# How the interstitial fraction changes with temperature

Dear colleague,

Suppose a dopant diffuses by an interstitial route and a vacancy route, each with its own activation energy. The slope of its Arrhenius plot is then a weighted mean of the two energies, and the weights shift with temperature. At a given temperature the rate of this shift is set by the difference of the two energies and by the weights themselves. Write $\beta = 1/(kT)$, with $k$ the Boltzmann constant and energies counted per particle, and let $f_I = D_I/D$ be the interstitial share of the diffusivity $D = D_I + D_V$. The result is

$$Q \equiv -\frac{d\ln D}{d\beta} = f_I Q_I + (1-f_I)\,Q_V, \qquad \frac{df_I}{d\beta} = f_I(1-f_I)(Q_V-Q_I).$$

Below I derive it twice, state what each derivation assumes, and apply it to a model of your arsenic anneals in silicon between 900 and 1150 °C.

## The common starting point

Let $C$ be the concentration of substitutional dopant atoms. Some of them pair with a self-interstitial, others with a vacancy, and the pairs carry the flux. I take these premises:

- Pairing is in local equilibrium, and the point defects have their equilibrium concentrations.
- The pairs are dilute, so $C$ stands for the total dopant concentration.
- The silicon is intrinsic at the anneal temperature, so the Fermi level is uniform and no built-in field drives the pairs.

The pair concentrations are then $\kappa_I C$ and $\kappa_V C$, with factors $\kappa_I$ and $\kappa_V$ that do not vary in space. If $d_I$ and $d_V$ are the diffusivities of the pairs themselves, the flux is

$$J = -d_I\nabla(\kappa_I C) - d_V\nabla(\kappa_V C) = -(\kappa_I d_I + \kappa_V d_V)\nabla C .$$

Hence $D = D_I + D_V$ with $D_I = \kappa_I d_I$ and $D_V = \kappa_V d_V$.

Let $H_I$ be the formation enthalpy of the self-interstitial, $B_I$ the binding enthalpy of the pair (positive for attraction), and $M_I$ the migration enthalpy of the pair. With constant enthalpies and prefactors, $\kappa_I \propto e^{-\beta(H_I-B_I)}$ and $d_I \propto e^{-\beta M_I}$. The same holds for the vacancy route, so

$$D_I = A_I e^{-\beta Q_I},\qquad D_V = A_V e^{-\beta Q_V},\qquad Q_X = H_X - B_X + M_X ,$$

where $X$ is $I$ or $V$, and $A_I$ and $A_V$ are positive constants. I abbreviate $\Delta = Q_V - Q_I$, and a prime means $d/d\beta$.

## First derivation: the odds between the two routes

This derivation follows the ratio of the two contributions,

$$r = \frac{D_I}{D_V} = \frac{A_I}{A_V}\,e^{\beta\Delta}.$$

Its derivative is $r' = \Delta\, r$. The interstitial fraction depends on temperature through $r$:

$$f_I = \frac{D_I}{D_I+D_V} = \frac{r}{1+r},\qquad 1-f_I = \frac{1}{1+r}.$$

Since $df_I/dr = 1/(1+r)^2$, the chain rule gives

$$f_I' = \frac{1}{(1+r)^2}\,\Delta\, r = \Delta\,\frac{r}{1+r}\,\frac{1}{1+r} = f_I(1-f_I)\,\Delta .$$

This is the second half of the result. For the first half, factor the vacancy part out of the total, $D = D_V(1+r)$, and take the logarithm:

$$\ln D = \ln A_V - \beta Q_V + \ln(1+r).$$

Differentiation and a change of sign give

$$Q = Q_V - \frac{r'}{1+r} = Q_V - \Delta\,\frac{r}{1+r} = Q_V - f_I\Delta = f_I Q_I + (1-f_I)Q_V .$$

Both halves are now proved. The odds also give a rule for a finite temperature change. If the fraction is $f_0$ at $\beta_0$, then

$$\frac{f_I}{1-f_I} = \frac{f_0}{1-f_0}\,e^{(\beta-\beta_0)\Delta}.$$

One known fraction and the difference of the two energies thus fix the fraction at every temperature where the premises hold. The prefactors need not be known separately.

## Second derivation: an equation for the total diffusivity

This derivation starts from the total $D$, the quantity that the flux law contains, and extracts the fraction from its slope. It uses neither the ratio $r$ nor the solution for $f_I$ found above.

**The fraction from the slope.** The operator $d/d\beta + Q_V$ turns $D_V$ into zero, because $D_V' = -Q_V D_V$. It turns $D_I$ into $(Q_V-Q_I)D_I$. Applied to the total it leaves

$$D' + Q_V D = \Delta\, D_I .$$

Divide by $D$ and insert $D'/D = -Q$. For $\Delta \neq 0$ this gives

$$f_I = \frac{Q_V - Q}{\Delta}.$$

Solved for $Q$, this is $Q = Q_V - f_I\Delta = f_I Q_I + (1-f_I)Q_V$, the first half of the result.

**An equation without the fraction.** Apply the operator $d/d\beta + Q_I$ to $D' + Q_V D = \Delta D_I$. The right side vanishes, and

$$D'' + (Q_I+Q_V)D' + Q_I Q_V D = 0 .$$

The apparent energy is $Q = -D'/D$, so its derivative is

$$Q' = -\frac{D''}{D} + \left(\frac{D'}{D}\right)^2 = -\frac{D''}{D} + Q^2 .$$

The equation for $D$ supplies $-D''/D = -(Q_I+Q_V)Q + Q_I Q_V$. Therefore

$$Q' = Q^2 - (Q_I+Q_V)Q + Q_I Q_V = (Q-Q_I)(Q-Q_V).$$

This is a closed equation for the slope of the Arrhenius plot.

**Back to the fraction.** Differentiate $f_I = (Q_V-Q)/\Delta$ with constant energies:

$$f_I' = -\frac{Q'}{\Delta} = -\frac{(Q-Q_I)(Q-Q_V)}{\Delta}.$$

From the expression for $Q$, the two factors are $Q-Q_I = (1-f_I)\Delta$ and $Q-Q_V = -f_I\Delta$. Their product is $-f_I(1-f_I)\Delta^2$, and so

$$f_I' = f_I(1-f_I)\,\Delta ,$$

which is the second half of the result.

The case $\Delta = 0$ has to be treated separately here. Then $D_I$ and $D_V$ are proportional to each other, $f_I$ is constant, and $Q = Q_I = Q_V$. Both halves of the result hold in this case too.

## What each route assumes

Both routes take over the sum $D = D_I + D_V$ and its premises: local equilibrium of the pairs, equilibrium point defects, dilute pairs and intrinsic silicon. They differ in what they ask of the energies.

**The odds route** needs positive $D_I$ and $D_V$ and their first derivatives. It also works if the energies vary with temperature, provided that they are read as local slopes,

$$Q_I(\beta) = -\frac{d\ln D_I}{d\beta},\qquad Q_V(\beta) = -\frac{d\ln D_V}{d\beta}.$$

Then $r'/r = Q_V(\beta)-Q_I(\beta)$ still holds, and the steps to $f_I'$ and $Q$ go through at each temperature. The finite rule for the odds does need a constant $\Delta$; otherwise $(\beta-\beta_0)\Delta$ becomes the integral of $\Delta$ from $\beta_0$ to $\beta$.

As an example, let the interstitial prefactor be proportional to $T^m$, so that $D_I \propto \beta^{-m}e^{-\beta E_I}$ with a constant energy $E_I$. The local slope is then $Q_I(\beta) = E_I + m\,kT$, and this is the energy that belongs in the result.

**The equation route** needs second derivatives of $D$, a nonzero $\Delta$ for the division, and constant $Q_I$ and $Q_V$. If the energies vary, the equation for the slope gains two terms:

$$Q' = (Q-Q_I)(Q-Q_V) + f_I Q_I' + (1-f_I)Q_V' .$$

To see this, differentiate $Q = f_I Q_I + (1-f_I)Q_V$ by the product rule and insert $f_I'$ from the odds route. The bend of an Arrhenius plot therefore measures the competition between the routes when the energies are constant, but mixes it with the drift of the energies when they are not.

## What this means for your Arrhenius plot

I return to constant energies. Since $d\beta/dT = -1/(kT^2)$, the result in terms of temperature reads

$$\frac{df_I}{dT} = -\frac{f_I(1-f_I)(Q_V-Q_I)}{kT^2}.$$

Heating favours the route with the larger activation energy. The curvature of the plot of $\ln D$ against $\beta$ is

$$\frac{d^2\ln D}{d\beta^2} = -Q' = f_I(1-f_I)\,\Delta^2 .$$

For $\Delta\neq 0$ it is positive whichever energy is larger, so the apparent energy rises with temperature. The bend is strongest at $f_I = 1/2$, where the product $f_I(1-f_I)$ has its maximum of $1/4$.

For numbers I use a model donor in silicon. I assume $Q_I =$ 3.7 eV, $Q_V =$ 4.3 eV and an interstitial fraction of 0.4 at 1025 °C. What follows belongs to this model and is not a determination of the arsenic values. The finite rule for the odds and the weighted mean give:

| Temperature (°C) | $f_I$ | $Q$ (eV) |
|---|---|---|
| 900 | 0.541 | 3.98 |
| 1025 | 0.4 | 4.06 |
| 1150 | 0.294 | 4.12 |

Here the vacancy route has the larger energy, so the interstitial fraction falls on heating. At 1025 °C it falls by 9.92 × 10⁻⁴ per kelvin. The two routes contribute equally where the odds are 1, which happens at

$$\beta = \beta_0 - \frac{1}{\Delta}\ln\frac{f_0}{1-f_0}.$$

With the reference values as $\beta_0$ and $f_0$, this is 934 °C. Below that temperature the interstitial route leads in the model, and above it the vacancy route leads. Within one series of anneals the dominant mechanism changes, although each route keeps its own constant activation energy.

The share of each route in the diffusivity $D$ is plotted against the anneal temperature, with $Q_I =$ 3.7 eV, $Q_V =$ 4.3 eV and the reference fraction $f_I =$ 0.4 at 1025 °C held fixed. On heating, the interstitial share falls and the vacancy share rises, and the two curves cross at 1/2 at 934 °C.

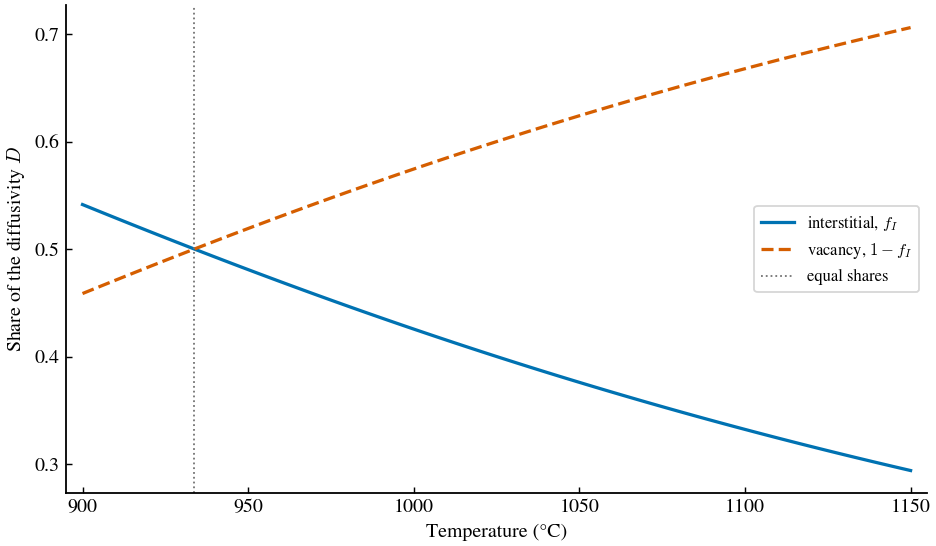

Now suppose you draw a straight line through the two end points of the series. Its apparent energy is

$$\bar Q = \frac{\ln D(\beta_h) - \ln D(\beta_c)}{\beta_c-\beta_h} = \frac{1}{\beta_c-\beta_h}\int_{\beta_h}^{\beta_c} Q\,d\beta ,$$

where $\beta_h$ belongs to the hot end and $\beta_c$ to the cold end. The second equality is the integral of $Q = -d\ln D/d\beta$. In the model $D$ grows by a factor of 1140 from the cold end to the hot end, and $\bar Q$ is 4.05 eV.

Since $Q$ is linear in $f_I$ at constant energies, the same average applies to the fraction:

$$\bar f_I = \frac{Q_V-\bar Q}{Q_V-Q_I}.$$

This gives 0.414 in the model. It is the mean of $f_I$ over the interval in $1/(kT)$, and it lies between the two end values in the table. To assign a fraction to one particular anneal, use the local slope $Q$ at that temperature in place of $\bar Q$, or carry a fraction known at another temperature across with the rule for the odds.